Dear colleague,

Two layouts with the same density map can give different flare, and a single grid cell with one half clear is enough to show it. I solve that cell in closed form, then set it beside the general bound for your 193 nm logic layout with 5 $\mu$m cells outside 50 $\mu$m.

\textbf{Conventions.} Let $m(\mathbf r)$ be 1 where the layout is clear and 0 where it is opaque, in wafer-scale coordinates, with the observation point at the origin. Flare is the fraction of the open-frame intensity given by
\begin{equation}
F=\int m(\mathbf r)\,k(r)\,d^2r,\qquad k(r)=\frac{K}{r^{p}},\quad K>0,\ p>1 .
\end{equation}
The observation point lies inside an opaque feature and the field is finite, so $F$ is finite for every such $p$. Square cells of side $h$ that lie wholly in $r\ge r_0$ have $m$ replaced by its cell mean $\bar m$. Cells cut by the circle $r=r_0$ keep their binary pattern. The grid error $\Delta$ is the true flare minus the flare of the averaged layout.

\textbf{One cell, two halves.} Take $p=$ 3, an assumed exponent for which the integrals are elementary. Put the cell centre on the $x$ axis at distance $R$, with sides parallel to the axes, and write $b=h/2<R$. Integrating the kernel across the cell gives
\begin{equation}
\int_{-b}^{b}\frac{K\,dy}{(x^2+y^2)^{3/2}}=\frac{2Kb}{x^2\sqrt{x^2+b^2}}
=-\frac{2}{b}\,K\,\frac{dG}{dx},\qquad G(x)=\frac{\sqrt{x^2+b^2}}{x}.
\end{equation}
The half nearer to the origin therefore contributes $A=(2/b)\,K\,[G(R-b)-G(R)]$ when clear, and the farther half $B=(2/b)\,K\,[G(R)-G(R+b)]$. Both patterns have $\bar m=1/2$, and averaging assigns $(A+B)/2$ to each. With the near half clear, the error is $\delta=(A-B)/2$, or
\begin{equation}
\delta=\frac{K}{b}\left[G(R-b)-2G(R)+G(R+b)\right].
\label{eq:exact}
\end{equation}
With the far half clear it is $-\delta$. With the upper or the lower half clear it is zero, by reflection in the $x$ axis. One density thus stands for three different flare values.

Because $dG/dx=-b^2/(x^2\sqrt{x^2+b^2})$ increases with $x$, $G$ is convex and $\delta>0$: averaging underestimates the flare when the clear half faces the observation point. Expanding (\ref{eq:exact}) in $h/R$ gives
\begin{equation}
\delta=\frac{3Kh^3}{8R^4}\left[1+\frac{5b^2}{6R^2}+O\!\left(\frac{h^4}{R^4}\right)\right].
\label{eq:lead}
\end{equation}
The error of one cell is cubic in $h$ at leading order. Its area is $h^2$, so the error per unit area is linear in $h$.

\textbf{Numbers for the cell.} Let the near edge touch the inner radius, so that $R=r_0+h/2=$ 52.5 $\mu$m, and assume $K=$ 0.1 $\mu$m. An entirely clear plane outside $r_0$ would then give a flare of $2\pi K/r_0$, which is 1.26 \%. All values below belong to this model. Equation (\ref{eq:exact}) gives $\delta=$ 0.618 parts per million of the open-frame intensity, and the ratio of this value to the leading term of (\ref{eq:lead}) is 1.0019. Halving $h$ at fixed $R$ multiplies $\delta/h^2$ by 0.4993, against $1/2$ from the leading term.

\textbf{The general statement.} For any binary pattern in a cell, $m-\bar m$ integrates to zero, so a constant may be subtracted from the kernel. Choose its value at the cell centre $\mathbf r_c$:
\begin{equation}
\left|\int_{\rm cell}(m-\bar m)\,k\,d^2r\right|
\le \max_{\rm cell}|k-k(r_c)|\int_{\rm cell}|m-\bar m|\,d^2r .
\end{equation}
The last integral equals $2(1-\bar m)\bar m h^2\le h^2/2$. No point of the cell is farther than $h/\sqrt2$ from its centre, so the first factor is at most $(h/\sqrt2)\max|\nabla k|$, where $|\nabla k|=pK/r^{p+1}$.

Two points $\mathbf r,\mathbf s$ of one cell are at most $h\sqrt2$ apart. For $h\sqrt2<r_0$ this means $s\ge r(1-h\sqrt2/r_0)$, and hence
\begin{equation}
\max_{\rm cell}|\nabla k|\le q\,\frac{pK}{r^{p+1}},\qquad
q=\left(1-\frac{h\sqrt2}{r_0}\right)^{-(p+1)},
\end{equation}
for every $\mathbf r$ in the cell. Averaging the right-hand side over the cell and summing over cells yields
\begin{equation}
|\Delta|\le q\,\frac{h}{2\sqrt2}\int_{r_0}^{\infty}\frac{pK}{r^{p+1}}\,2\pi r\,dr
= q\,\frac{\pi K p\,h\,r_0^{1-p}}{\sqrt2\,(p-1)} .
\label{eq:bound}
\end{equation}
Since $q\to1$ as $h/r_0\to0$, the leading-order bound is (\ref{eq:bound}) with $q=1$, and it is linear in the cell size. The condition $p>1$ makes the integral converge, so the bound does not depend on the size of the field.

For your grid and the assumed kernel, the leading-order bound is 0.0666 \% of the open-frame intensity. At this $h/r_0$ the factor is $q=$ 1.84, and the bound that holds without expansion is 0.123 \%.

\textbf{Comparing the two.} At leading order the general argument allows one cell an error of $pKh^3/(2\sqrt2\,R^{p+1})$. The half-clear cell with $p=$ 3 reaches $1/(2\sqrt2)$ of that. Its density, $\bar m=1/2$, already makes $\int|m-\bar m|\,d^2r$ as large as possible. The gap comes from the kernel: the bound uses the corner distance $h/\sqrt2$ everywhere, while the mean of $|x-R|$ over the cell is $h/4$.

The same construction can be repeated over the whole plane. In each cell, draw the line through the centre perpendicular to the direction of the origin, and clear the side facing the origin. All cell errors then have the same sign. If the direction to the origin makes an angle $\theta$ with a cell side, $0\le\theta\le\pi/4$, the leading error of a cell is $\tfrac12|\nabla k|\,h^3e(\theta)$, where
\begin{equation}
e(\theta)=\int_{-1/2}^{1/2}\!\int_{-1/2}^{1/2}|u\cos\theta+v\sin\theta|\,du\,dv
=\frac14\left[\cos\theta+\frac{\sin^2\theta}{3\cos\theta}\right].
\end{equation}
The other directions follow by the symmetry of the square. As $h/r_0\to0$ the sum over cells becomes an area integral, and for a field of growing size
\begin{equation}
\Delta\to\frac{h}{2}\,\frac{pK r_0^{1-p}}{p-1}\;8\!\int_0^{\pi/4}\!e(\theta)\,d\theta
=\frac{\sqrt2+\ln(1+\sqrt2)}{3}\,\frac{pKh\,r_0^{1-p}}{p-1}.
\label{eq:worst}
\end{equation}
This layout is the worst one at leading order. With the kernel linearised about the cell centre, the cell error is the integral of $m\,\nabla k\cdot(\mathbf r-\mathbf r_c)$, which is largest when $m=1$ exactly where the integrand's factor $\nabla k\cdot(\mathbf r-\mathbf r_c)$ is positive.

Equation (\ref{eq:worst}) is 0.344 times the leading-order bound, whatever the values of $K$, $p>1$, $h$ and $r_0$. For your grid its leading-order value is 0.0230 \%. The linear dependence on cell size is therefore attained by an actual binary layout, and no estimate for arbitrary layouts can replace it by a higher power of $h$. If you halve the cells, the leading-order bound and the leading-order worst case both halve.

How quickly do the bounds and the worst case fall as the cells are made smaller? The plot shows all three against $h$, with $r_0=$ 50 $\mu$m, $K=$ 0.1 $\mu$m and $p=$ 3 held fixed. The two leading-order results fall in proportion to $h$, while the bound that holds without expansion falls faster and approaches the leading-order bound for small cells.

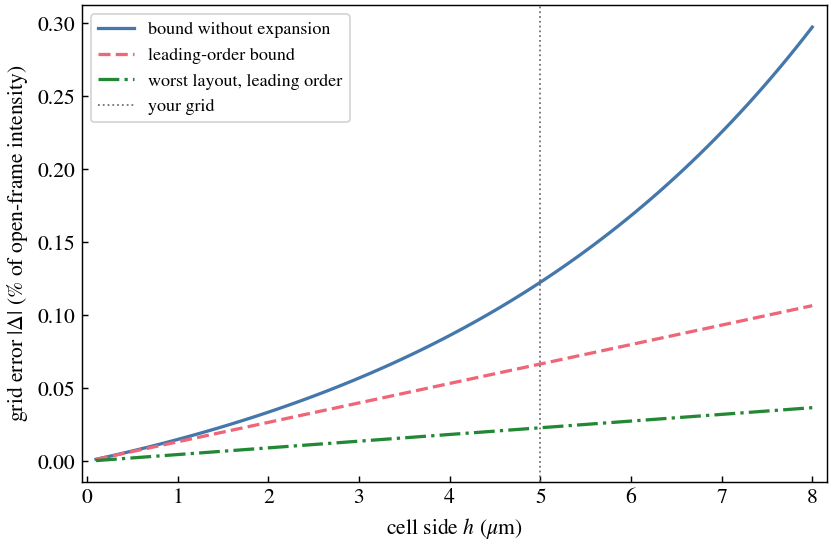

